# Chromatic–diffraction limit of a low-voltage electron probe

**Problem.** A retarding objective focuses an electron beam on a wafer. The probe is blurred by diffraction at the aperture and by the energy spread of the beam. Find the aperture half-angle that minimises the combined blur, the minimum blur, and its dependence on the landing energy. Evaluate the result for a landing energy of 100 eV and a chromatic coefficient of 1 mm.

## Premises and conventions

1. $E$ is the mean kinetic energy at the wafer, after retardation. The wavelength $\lambda$ and the convergence half-angle $\alpha$ also refer to the wafer.
2. The motion is non-relativistic and paraxial, so $\sin\alpha$ is replaced by $\alpha$.
3. The kinetic energies at the wafer fill the interval from $E-\delta E$ to $E+\delta E$. Thus $\delta E$ is a half-width, and the full width is $2\,\delta E$.
4. The lens focuses electrons of energy $E$ on the wafer. The coefficient $C_c>0$ is defined at the wafer side: to first order, a ray with half-angle $\alpha$ and energy deviation $\delta E$ lands at the distance $C_c\,\alpha\,\delta E/E$ from the axis.
5. At energy $E$ the aperture is filled coherently, with uniform amplitude and equal phase at the focus.
6. Both contributions are expressed as radii. The blur $d$ is defined as the square root of the sum of their squares, and no other contribution is included. It is therefore a radius measure, and the corresponding diameter is $2d$.

The fields of the column are static. Total energy is then conserved along each path, so two electrons that differ in kinetic energy by $\delta E$ at one potential differ by the same $\delta E$ at any other potential they both reach. Retardation lowers $E$ but leaves $\delta E$ unchanged. The ratio $\delta E/E$ is formed with the landing energy because premise 4 defines $C_c$ that way.

## Step 1: the diffraction radius

Let $k=2\pi/\lambda$. A partial wave that arrives at the small angle $\theta$ to the axis has the transverse wave number $q=k\theta$. By premise 5, the amplitude at distance $r$ from the axis is proportional to the integral over a uniformly filled disc:

$$
\psi(r)\propto\int_0^{k\alpha}q\,dq\int_0^{2\pi}e^{iqr\cos\varphi}\,d\varphi .
$$

The angular integral is $2\pi J_0(qr)$. With $x=qr$ and the identity $\frac{d}{dx}[xJ_1(x)]=xJ_0(x)$, the radial integral gives

$$
\psi(r)\propto\frac{2\pi}{r^2}\int_0^{k\alpha r}xJ_0(x)\,dx
=\frac{2\pi k\alpha}{r}\,J_1(k\alpha r).
$$

The diffraction radius $r_d$ is taken to be the radius of the first dark ring. If $x_1$ denotes the first positive zero of $J_1$, then $k\alpha r_d=x_1$, and hence

$$
r_d=\frac{x_1}{k\alpha}=\kappa\,\frac{\lambda}{\alpha},
\qquad \kappa=\frac{x_1}{2\pi}.
$$

Numerically, $x_1$ = 3.8317 and $\kappa$ = 0.610.

## Step 2: the chromatic radius

By premise 4, the displacement grows linearly with the half-angle and with the magnitude of the energy deviation. The outermost rays at the two ends of the energy interval therefore set the radius of the chromatic disc:

$$
r_c=C_c\,\alpha\,\frac{\delta E}{E}.
$$

A wider aperture reduces $r_d$ and increases $r_c$, so the two contributions compete.

## Step 3: minimising the combined blur

Introduce two lengths that do not depend on $\alpha$:

$$
A=\kappa\lambda,\qquad B=C_c\frac{\delta E}{E}.
$$

Premise 6 then reads

$$
d^2(\alpha)=r_d^2+r_c^2=\frac{A^2}{\alpha^2}+B^2\alpha^2 .
$$

Completing the square gives

$$
d^2(\alpha)=\left(\frac{A}{\alpha}-B\alpha\right)^2+2AB .
$$

The second term is independent of $\alpha$, and the first is never negative. The minimum over all $\alpha>0$ is reached when the bracket vanishes, which requires $\alpha^2=A/B$. This equation has one positive root, so the optimum is

$$
\boxed{\alpha_0=\sqrt{\frac{\kappa\lambda E}{C_c\,\delta E}}}
$$

and the minimum blur is

$$
\boxed{d_{\min}=\sqrt{2AB}=\sqrt{2\kappa\,\lambda\,C_c\,\frac{\delta E}{E}}}
$$

The factor $2\kappa$ equals 1.22. At the optimum the two contributions are equal:

$$
r_d=r_c=\sqrt{AB}=\frac{d_{\min}}{\sqrt2}.
$$

## Step 4: the effect of a different aperture

Set $\alpha=s\,\alpha_0$ with $s>0$. Since $\alpha_0^2=A/B$, the squared contributions become $AB/s^2$ and $AB\,s^2$. Division of their sum by $d_{\min}^2=2AB$ yields

$$
\frac{d(s\alpha_0)}{d_{\min}}=\sqrt{\frac{s^2+s^{-2}}{2}} .
$$

The expression is unchanged when $s$ is replaced by $1/s$. Doubling and halving the optimum angle therefore give the same blur. In the first case the chromatic term dominates, and in the second the diffraction term does.

## Step 5: dependence on landing energy

For non-relativistic electrons of mass $m_e$, the momentum is $p=\sqrt{2m_eE}$, and the de Broglie relation gives

$$
\lambda=\frac{h}{p}=\frac{h}{\sqrt{2m_eE}} .
$$

Insertion into the two results of Step 3 yields

$$
\alpha_0=\left(\frac{\kappa h}{\sqrt{2m_e}\,C_c\,\delta E}\right)^{1/2}E^{1/4},
$$

$$
d_{\min}=\left(\frac{2\kappa h\,C_c\,\delta E}{\sqrt{2m_e}}\right)^{1/2}E^{-3/4}.
$$

Thus, for fixed $C_c$ and $\delta E$,

$$
\boxed{d_{\min}\propto E^{-3/4}}
$$

The exponent has two sources. The wavelength under the square root contributes $-1/4$, and the relative energy spread contributes $-1/2$. Reducing the landing energy by a factor of 4 therefore enlarges the minimum blur by $4^{3/4}=2\sqrt2$, provided that the aperture is reset to its new optimum. The optimum angle itself falls by the factor $4^{1/4}=\sqrt2$.

If a change of the retarding field also changes $C_c$, the formula for $d_{\min}$ in Step 3 still applies with the new coefficient. The energy dependence is then that of $\sqrt{C_c(E)}\,E^{-3/4}$ at fixed $\delta E$.

## Numerical illustration

The model objective has $E$ = 100 eV and $C_c$ = 1 mm. The energy half-width is assumed to be $\delta E$ = 0.25 eV.

**Wavelength.** The de Broglie relation gives $\lambda$ = 0.1226 nm.

**The two lengths.** From their definitions,

- $A=\kappa\lambda$ = 0.0748 nm;
- $B=C_c\,\delta E/E$ = 2.50 µm.

**Optimum aperture.** The half-angle is $\alpha_0=\sqrt{A/B}$ = 5.47 mrad.

**Minimum blur.** The contributions are $r_d$ = 13.7 nm and $r_c$ = 13.7 nm. Their quadrature sum is

$d_{\min}$ = **19.3 nm**,

which corresponds to a diameter $2d_{\min}$ of 38.7 nm.

**Check of the premises.** Replacing $\sin\alpha_0$ by $\alpha_0$ introduces a relative difference of 5.0 × 10⁻⁶. The relativistic momentum follows from $p^2c^2=E^2+2Em_ec^2$, so the relativistic wavelength is the one used here multiplied by $(1+E/2m_ec^2)^{-1/2}$. This lowers $\lambda$ by the relative amount 4.9 × 10⁻⁵.

**Effect of a wrong aperture.** With twice the optimum half-angle, Step 4 gives a blur radius of 28.2 nm, which is 1.46 times the minimum. These values belong to the model objective with the assumed energy half-width.

Step 3 is illustrated by plotting $r_d$, $r_c$ and the combined blur $d$ against the half-angle $\alpha$ on logarithmic axes, with $E$ = 100 eV, $C_c$ = 1 mm and $\delta E$ = 0.25 eV held fixed. The falling diffraction radius and the rising chromatic radius cross at $\alpha_0$ = 5.47 mrad, where $d$ has its minimum. Away from the optimum, $d$ approaches the diffraction line at small angles and the chromatic line at large ones.

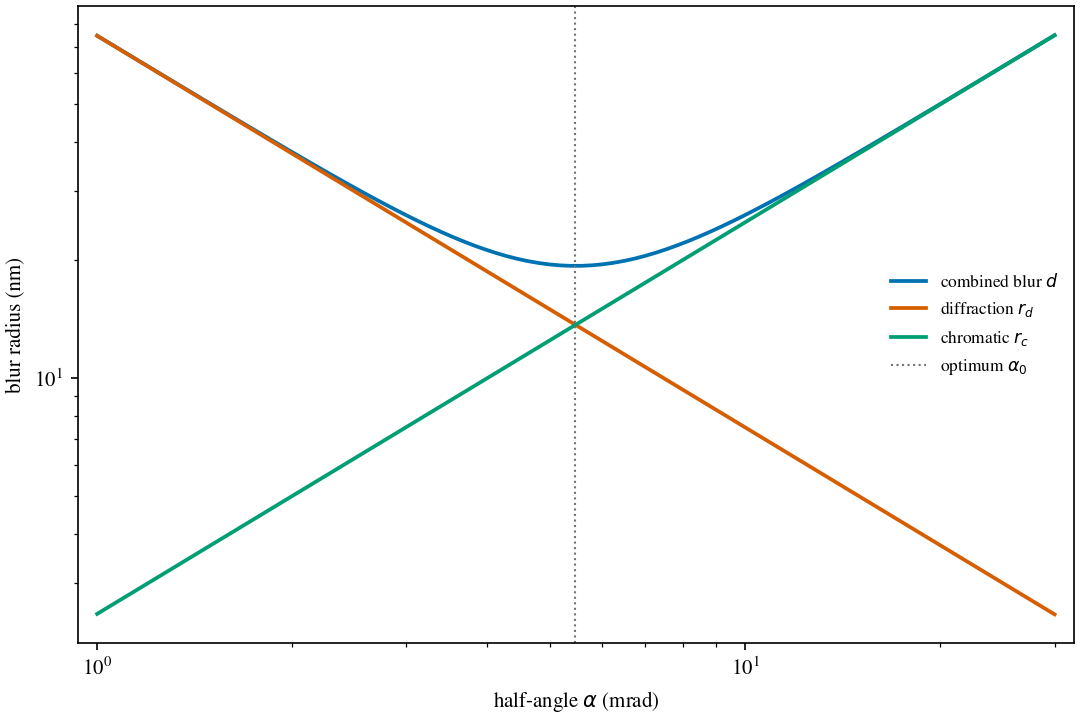

